\section*{Logarithmic roughening of a tin deposit: finding the levelling coefficient and the noise strength}

When noise roughens a growing film and levelling smooths it, a smaller roughness can mean stronger levelling or weaker noise. This page derives the roughening law for linear levelling and inverts it to tell the two apart. It then carries the errors of the data through to the inferred parameters.

\subsection*{The data and the question}

Tin is plated on flat coupons from two methanesulfonate baths at the same current density and temperature. Bath a contains a low concentration of a grain refiner and bath b a higher one. After a plating time $t$ the surface height is mapped over a square of side $L = 50\,\mu\mathrm{m}$. A filter removes all Fourier components with wavelengths below $\lambda_c = 100$ nm, which leaves the wavenumbers below
\begin{equation}
Q = \frac{2\pi}{\lambda_c} = 0.0628\ \mathrm{nm}^{-1}.
\end{equation}
The width $w$ is the root-mean-square deviation of the filtered height from its mean. The widths below were made up for this exercise and rounded to two decimals; they are not measurements on a real bath.

\begin{center}
\begin{tabular}{rcc}
\hline
$t$ (s) & $w$, bath a (nm) & $w$, bath b (nm) \\
\hline
$10$ & $3.26$ & $2.21$ \\
$25$ & $3.73$ & $2.50$ \\
$60$ & $4.24$ & $2.69$ \\
$150$ & $4.59$ & $2.95$ \\
$400$ & $4.98$ & $3.17$ \\
$1000$ & $5.41$ & $3.32$ \\
\hline
\end{tabular}
\end{center}

Each entry belongs to a separate coupon. We take the errors to be independent and Gaussian, with a relative standard deviation $\varepsilon = 1\,\%$ that includes the rounding. The problem is to find the levelling coefficient and the noise strength of each bath, with their errors, and to decide which of the two accounts for the smoother films from bath b.

\subsection*{The model}

Let $h(\mathbf r,t)$ be the local thickness minus the mean thickness at the position $\mathbf r$ in the plane of the substrate. We describe it by the Edwards--Wilkinson equation,
\begin{equation}\label{eq:ew}
\frac{\partial h}{\partial t} = \nu\nabla^2 h + \eta, \qquad
\langle \eta(\mathbf r,t)\,\eta(\mathbf r',t')\rangle = 2B\,\delta^2(\mathbf r-\mathbf r')\,\delta(t-t').
\end{equation}
Angle brackets denote the average over realisations of the noise $\eta$, which is Gaussian with zero mean. The Laplacian is negative on a rounded peak and positive in a hollow, so for $\nu>0$ the first term slows the growth of peaks and speeds the filling of hollows. The levelling coefficient $\nu$ has the dimension length$^2$/time. The noise strength is written $2B$, and $B$ has the dimension length$^4$/time.

The results rest on three premises.
\begin{itemize}
\item For each bath, $\nu$ and $B$ are positive constants from the start of plating. The refiner acts through these two numbers.
\item The surface is an unbounded plane and starts flat, $h(\mathbf r,0)=0$.
\item Equation~\eqref{eq:ew} holds for wavenumbers $q<Q$, and the other components are discarded. The equation is linear, so its Fourier modes evolve independently and the filter applied to the data supplies the cutoff.
\end{itemize}
The values inferred below are parameters of this model for the made-up data.

\subsection*{From the parameters to the width}

Define $h_{\mathbf q}=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}h$, and likewise $\eta_{\mathbf q}$. Each mode obeys $\partial_t h_{\mathbf q}=-\nu q^2h_{\mathbf q}+\eta_{\mathbf q}$, and the solution with a flat start is
\begin{equation}
h_{\mathbf q}(t)=\int_0^t dt'\,e^{-\nu q^2(t-t')}\,\eta_{\mathbf q}(t').
\end{equation}
The transformed noise has the correlation $\langle\eta_{\mathbf q}(t)\eta_{\mathbf q'}(t')\rangle=2B(2\pi)^2\delta^2(\mathbf q+\mathbf q')\delta(t-t')$. In the product of two modes the delta function in time removes one integral, leaving $\langle h_{\mathbf q}h_{\mathbf q'}\rangle=(2\pi)^2\delta^2(\mathbf q+\mathbf q')S(q,t)$ with the spectrum
\begin{equation}\label{eq:spec}
S(q,t)=2B\int_0^t dt'\,e^{-2\nu q^2(t-t')}=\frac{B}{\nu q^2}\left(1-e^{-2\nu q^2t}\right).
\end{equation}
Modes with $2\nu q^2t\ll1$ are still growing as $2Bt$, whatever the value of $\nu$. Modes with $2\nu q^2t\gg1$ have reached the stationary value $B/(\nu q^2)$.

The mean square height is the integral of the spectrum over the disc $q<Q$,
\begin{equation}
w^2=\langle h^2\rangle=\int_{q<Q}\frac{d^2q}{(2\pi)^2}\,S(q,t)=\frac{B}{2\pi\nu}\int_0^Q\frac{dq}{q}\left(1-e^{-2\nu q^2t}\right).
\end{equation}
The substitution $u=2\nu q^2t$, for which $dq/q=du/(2u)$, gives
\begin{equation}\label{eq:full}
w^2=A\,\mathrm{Ein}(z),\qquad A=\frac{B}{4\pi\nu},\qquad z=2\nu Q^2t,\qquad
\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du .
\end{equation}
For small $z$ the integrand tends to 1, so $w^2\simeq Az=BQ^2t/(2\pi)$.

For large $z$, integrate by parts:
\begin{equation}
\mathrm{Ein}(z)=\left(1-e^{-z}\right)\ln z-\int_0^\infty e^{-u}\ln u\,du+\int_z^\infty e^{-u}\ln u\,du .
\end{equation}
The first integral equals $-\gamma$, where $\gamma=0.5772$ is Euler's constant. A second integration by parts turns the last one into $e^{-z}\ln z+E_1(z)$, with $E_1(z)=\int_z^\infty e^{-u}\,du/u$. Therefore
\begin{equation}\label{eq:ein}
\mathrm{Ein}(z)=\ln z+\gamma+E_1(z),\qquad 0<E_1(z)<\frac{e^{-z}}{z},
\end{equation}
where the bound follows from $1/u<1/z$ inside the integral. Dropping $E_1$ for $z\gg1$ gives the logarithmic law
\begin{equation}\label{eq:log}
w^2=\frac{B}{4\pi\nu}\left[\ln\left(2\nu Q^2t\right)+\gamma\right].
\end{equation}
Each doubling of the plating time thus adds the same amount, $A\ln2$, to $w^2$.

The growth exponent is the long-time limit of the local slope of $\ln w$ against $\ln t$. From Eq.~\eqref{eq:full} this slope is
\begin{equation}\label{eq:beta}
\beta_{\mathrm{loc}}=\frac{d\ln w}{d\ln t}=\frac{1-e^{-z}}{2\,\mathrm{Ein}(z)} .
\end{equation}
It starts at $1/2$ and becomes $1/[2(\ln z+\gamma)]=A/(2w^2)$ in the logarithmic range. Its limit is zero, so the growth exponent is zero, although the slope is positive at every finite time.

\subsection*{The effect of a finite map}

A map measures heights from its own mean $h_L$, so its expected squared width is $\langle h^2\rangle-\langle h_L^2\rangle$. Let $W(\mathbf q)$ be the Fourier transform of the function that equals $1/L^2$ on the square and zero outside. Parseval's theorem gives $\int d^2q\,|W|^2/(2\pi)^2=1/L^2$, and $1-e^{-u}\le u$ gives $S\le2Bt$. Hence
\begin{equation}\label{eq:window}
\langle h_L^2\rangle=\int_{q<Q}\frac{d^2q}{(2\pi)^2}\,S\,|W|^2\le\frac{2Bt}{L^2}=A\,\frac{8\pi\nu t}{L^2}.
\end{equation}
The expected squared width of the map is the integral of $S(1-|W|^2)$. The factor $1-|W|^2$ vanishes as $q^2$ at small $q$ and cancels the $1/q^2$ of the stationary spectrum, so the width of a finite map saturates as $t\to\infty$. By Eqs.~\eqref{eq:ein} and \eqref{eq:window}, the logarithmic law describes the map in the interval
\begin{equation}\label{eq:range}
\frac{1}{2\nu Q^2}\ll t\ll\frac{L^2}{8\pi\nu}.
\end{equation}
Both ends depend on the unknown $\nu$. We therefore fit Eq.~\eqref{eq:log} first and check the interval afterwards.

\subsection*{From the widths to the parameters}

Equation~\eqref{eq:full} contains $B$, $\nu$ and $Q$ through the two combinations $A$ and $\nu Q^2$. Widths can fix these two, and the known cutoff is what converts them into $\nu$ and $B$.

For the six entries of one bath put $x_i=\ln(t_i/1\,\mathrm{s})$ and $y_i=w_i^2$. To first order in $\varepsilon$, the standard deviation of $y_i$ is $\sigma_i=2\varepsilon y_i$. We use the weights $p_i=1/\sigma_i^2$, evaluated from the data and then held fixed, and define
\begin{equation}
P=\sum_ip_i,\qquad \bar x=\frac1P\sum_ip_ix_i,\qquad D=\sum_ip_i(x_i-\bar x)^2 .
\end{equation}
Equation~\eqref{eq:log} is the straight line $y=\bar y+A(x-\bar x)$, where $\bar y$ is the squared width at the central time $t_*=e^{\bar x}\,\mathrm{s}$. We minimise $\chi^2=\sum_ip_i[y_i-\bar y-A(x_i-\bar x)]^2$. Because $\sum_ip_i(x_i-\bar x)=0$, the two normal equations separate:
\begin{equation}\label{eq:fit}
\bar y=\frac1P\sum_ip_iy_i,\qquad A=\frac1D\sum_ip_i(x_i-\bar x)\,y_i .
\end{equation}
At $t=t_*$, Eq.~\eqref{eq:log} says that the ratio $R=\bar y/A$ equals $\ln(2\nu Q^2t_*)+\gamma$. Solving for the parameters gives
\begin{equation}\label{eq:inv}
\nu=\frac{e^{R-\gamma}}{2Q^2t_*},\qquad B=4\pi\nu A .
\end{equation}
The two data sets yield the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & bath a & bath b \\
\hline
$t_*$ (s) & $35.0$ & $41.5$ \\
$\bar y$ (nm$^2$) & $15.50$ & $6.85$ \\
$A$ (nm$^2$) & $3.96$ & $1.36$ \\
$R$ & $3.92$ & $5.03$ \\
$\nu$ (nm$^2$/s) & $102$ & $263$ \\
$B$ (nm$^4$/s) & $5100$ & $4500$ \\
$\chi^2$ & $3.3$ & $2.4$ \\
\hline
\end{tabular}
\end{center}

\subsection*{Checking the fit}

The term $AE_1(z)$ that we dropped is largest at the shortest time. There the fitted parameters give $z=8.06$ for bath a and $z=20.8$ for bath b, and by Eq.~\eqref{eq:ein} the term is less than a hundredth of the smallest $\sigma_i$ of either bath. The bound in Eq.~\eqref{eq:window} is largest at the longest time, where it is $0.0041$ nm$^2$ for bath a and $0.0036$ nm$^2$ for bath b. Both values are less than a twentieth of the smallest $\sigma_i$. The fitted parameters are thus consistent with the use of the interval~\eqref{eq:range}.

Six points and two parameters leave four degrees of freedom. For these the probability of exceeding a given $\chi^2$ is $(1+\chi^2/2)\,e^{-\chi^2/2}$. It is $0.50$ for bath a and $0.66$ for bath b, so the residuals are compatible with the stated errors.

The data also test the alternative of a power law. A straight-line fit of $\ln w_i$ against $x_i$, with the equal errors $\varepsilon$, gives the exponents $0.11$ and $0.088$, with $\chi^2=33$ and $24$. Both probabilities are below one in a thousand, and we reject a single power law. Each of these exponents lies within the range of local slopes of the logarithmic fit. From the first time to the last, $\beta_{\mathrm{loc}}$ falls from $0.19$ to $0.069$ in bath a and from $0.14$ to $0.061$ in bath b. A positive fitted exponent is therefore no evidence against a growth exponent of zero.

\subsection*{How random errors carry through}

The estimates in Eq.~\eqref{eq:fit} are linear in the independent $y_i$. Using $p_i\sigma_i^2=1$, we find
\begin{equation}
\operatorname{Var}\bar y=\frac1P,\qquad \operatorname{Var}A=\frac1D,\qquad
\operatorname{Cov}(\bar y,A)=\frac{1}{PD}\sum_ip_i(x_i-\bar x)=0 .
\end{equation}
Centring the line on $\bar x$ has made its height and its slope uncorrelated. We express both errors in units of $A$:
\begin{equation}
s_0=\frac{1}{A\sqrt P},\qquad s_A=\frac{1}{A\sqrt D}.
\end{equation}

By Eq.~\eqref{eq:inv}, $\ln\nu$ is $R$ plus a constant, and $\ln B$ is $\ln\nu+\ln A$ plus a constant. To first order in the errors, which requires $s_A\ll1$,
\begin{equation}\label{eq:diff}
\delta\ln\nu=\frac{\delta\bar y}{A}-R\,\frac{\delta A}{A},\qquad
\delta\ln B=\frac{\delta\bar y}{A}-(R-1)\,\frac{\delta A}{A}.
\end{equation}
Squaring and averaging gives the variances, and averaging the product gives the correlation coefficient $\rho$ of $\ln\nu$ and $\ln B$:
\begin{equation}\label{eq:var}
\sigma_{\ln\nu}^2=s_0^2+R^2s_A^2,\qquad
\sigma_{\ln B}^2=s_0^2+(R-1)^2s_A^2,\qquad
\rho=\frac{s_0^2+R(R-1)s_A^2}{\sigma_{\ln\nu}\,\sigma_{\ln B}} .
\end{equation}
These errors refer to logarithms, so the interval of one standard error for $\nu$ runs from $\nu e^{-\sigma_{\ln\nu}}$ to $\nu e^{\sigma_{\ln\nu}}$, and likewise for $B$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & bath a & bath b \\
\hline
$s_0$ & $0.034$ & $0.043$ \\
$s_A$ & $0.024$ & $0.029$ \\
$\sigma_{\ln\nu}$ & $0.101$ & $0.154$ \\
$\sigma_{\ln B}$ & $0.079$ & $0.126$ \\
$\rho$ & $0.995$ & $0.998$ \\
$\nu$ (nm$^2$/s) & $92.2$ to $113$ & $226$ to $307$ \\
$B$ (nm$^4$/s) & $4700$ to $5500$ & $4000$ to $5100$ \\
\hline
\end{tabular}
\end{center}

The relative error of $\nu$ is $4.2$ times that of the slope in bath a and $5.2$ times that of the slope in bath b. The amplification comes from an extrapolation. The fitted line reaches $y=0$ at the time
\begin{equation}
t_0=t_*e^{-R}=\frac{e^{-\gamma}}{2\nu Q^2},
\end{equation}
so finding $\nu$ amounts to locating this crossing. It lies at $0.70$ s for bath a and $0.27$ s for bath b, more than a factor of ten before the first coupon. An error in the slope acts over the distance $R=\ln(t_*/t_0)$ along the $x$ axis. Since $R=1/(2\beta_{\mathrm{loc}})$ at $t_*$, a smaller local exponent means a larger amplification.

The full law, Eq.~\eqref{eq:full}, and the logarithmic law, Eq.~\eqref{eq:log}, are compared in the plot with the squared widths of both baths, for the fitted $\nu$ and $B$ and the cutoff $Q=0.0628\ \mathrm{nm}^{-1}$. The two laws are indistinguishable over the range of the data, where they form a straight line of slope $A$ against $\ln t$. At shorter times the full law bends away and stays positive, while the straight lines cross $w^2=0$ at $t_0$, far to the left of the points that fix them.

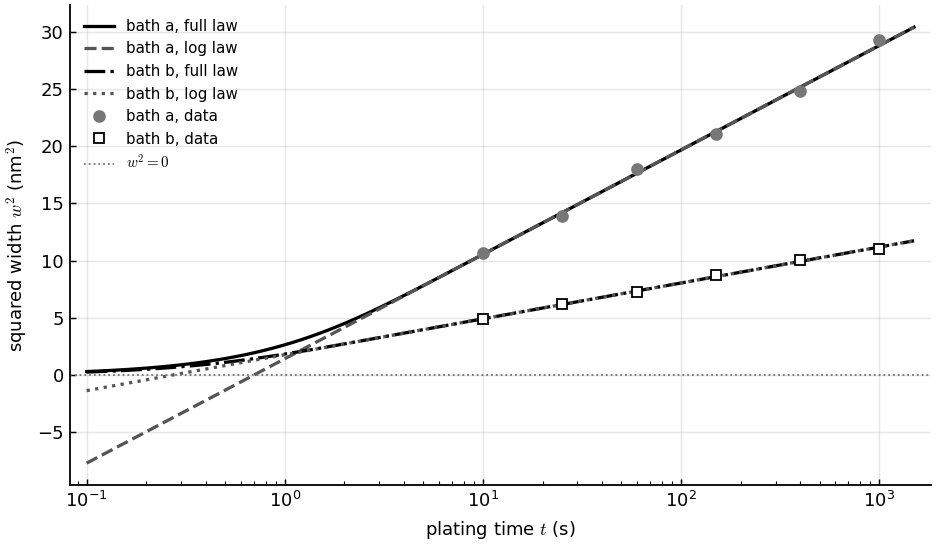

The errors of $\nu$ and $B$ are strongly correlated. Subtracting the two parts of Eq.~\eqref{eq:diff} leaves $\delta\ln(B/\nu)=\delta A/A$, so the quotient $B/\nu$ has the relative error $s_A$, smaller than that of either parameter. If you treated the two as independent, you would assign the quotient in bath a an error of $13\,\%$ in place of $2.4\,\%$. Any result that combines $\nu$ and $B$ therefore needs $\rho$ as well as the two standard errors.

\subsection*{What the refiner changes}

The two baths use different coupons, so their variances add in a comparison:
\begin{equation}\label{eq:ratios}
\ln\frac{\nu_{\mathrm b}}{\nu_{\mathrm a}}=0.95\pm0.18,\qquad
\ln\frac{B_{\mathrm b}}{B_{\mathrm a}}=-0.12\pm0.15.
\end{equation}
The first logarithm differs from zero by $5.1$ standard errors, and the second by less than one. Within the model, the added refiner raises the levelling coefficient by a factor of $2.6$, and the data are compatible with an unchanged noise strength.

The change in $\nu$ can also be seen in the raw widths. If $\nu$ were the same in both baths, Eq.~\eqref{eq:full} would give $w_{\mathrm a}/w_{\mathrm b}=\sqrt{B_{\mathrm a}/B_{\mathrm b}}$ at every time. The tabulated ratio is $1.48\pm0.02$ at the first time and $1.63\pm0.02$ at the last, where each relative error is $\sqrt2\,\varepsilon$. The rise exceeds four standard errors of the difference.

\subsection*{How systematic errors carry through}

An error shared by all coupons is not contained in Eq.~\eqref{eq:var}. Three such errors follow directly from Eqs.~\eqref{eq:fit} and \eqref{eq:inv}.

\emph{Height scale.} If every height is multiplied by a factor $k$, both $\bar y$ and $A$ are multiplied by $k^2$. Then $R$ and $\nu$ are unchanged, and $B$ is multiplied by $k^2$.

\emph{Cutoff.} The value adopted for $Q$ does not enter the straight-line fit. It enters the inversion, where it gives $\delta\ln\nu=\delta\ln B=-2\,\delta\ln Q$. This error and the error of the height scale cancel in Eq.~\eqref{eq:ratios} when they are common to both baths.

\emph{Instrument floor.} Height noise that is independent of the surface adds a constant $y_f$ to every $y_i$. At fixed weights this leaves $A$ unchanged and raises $\bar y$ by $y_f$, so the inferred $\nu$ and $B$ are both multiplied by $e^{y_f/A}$. The residuals are unchanged, so $\chi^2$ cannot reveal the floor. For an assumed floor of $\sqrt{y_f}=0.3$ nm, both parameters come out too high by $2.3\,\%$ in bath a and by $6.8\,\%$ in bath b. This error does not cancel between the baths. It raises both logarithms in Eq.~\eqref{eq:ratios} by $y_f(1/A_{\mathrm b}-1/A_{\mathrm a})=0.043$, which is less than half the standard error of either.

\subsection*{What one short deposit would add}

A coupon plated for a time $t_s$ near the crossing $t_0$ removes the need for the extrapolation. Its squared width $y_s$ has to be analysed with the full law, $y_s=A\,\mathrm{Ein}(z_s)$, where $z_s=2\nu Q^2t_s$. The function $\mathrm{Ein}$ increases strictly from zero to infinity, so with $A$ taken from the fitted slope this equation has a single solution for $\nu$. Differentiating it and using Eq.~\eqref{eq:beta} gives
\begin{equation}\label{eq:short}
\delta\ln y_s=\frac{\delta A}{A}+2\beta_s\,\delta\ln\nu,
\end{equation}
where $\beta_s$ is the local slope at $t_s$. Let the new width have the same relative error $\varepsilon$, independent of the errors of the other coupons. This route then gives
\begin{equation}
\sigma_{\ln\nu}=\frac{\sqrt{4\varepsilon^2+s_A^2}}{2\beta_s}.
\end{equation}

For $t_s=0.5$ s, the fitted parameters predict widths of $1.20$ nm in bath a and $1.06$ nm in bath b, with $2\beta_s=0.91$ and $0.79$. The errors $\sigma_{\ln\nu}$ would be $0.035$ and $0.045$, each less than half of the value from the six late coupons.

The short deposit is more sensitive to the instrument floor. With $\delta\ln y_s=y_f/y_s$ and $\delta A=0$, Eq.~\eqref{eq:short} gives the first-order shift $\delta\ln\nu=y_f/[A(1-e^{-z_s})]$. For the assumed floor this is $0.069$ in bath a and $0.10$ in bath b, larger in each case than the random error just found. To reach the smaller error, the floor has to be measured and subtracted from the squared widths before the inversion.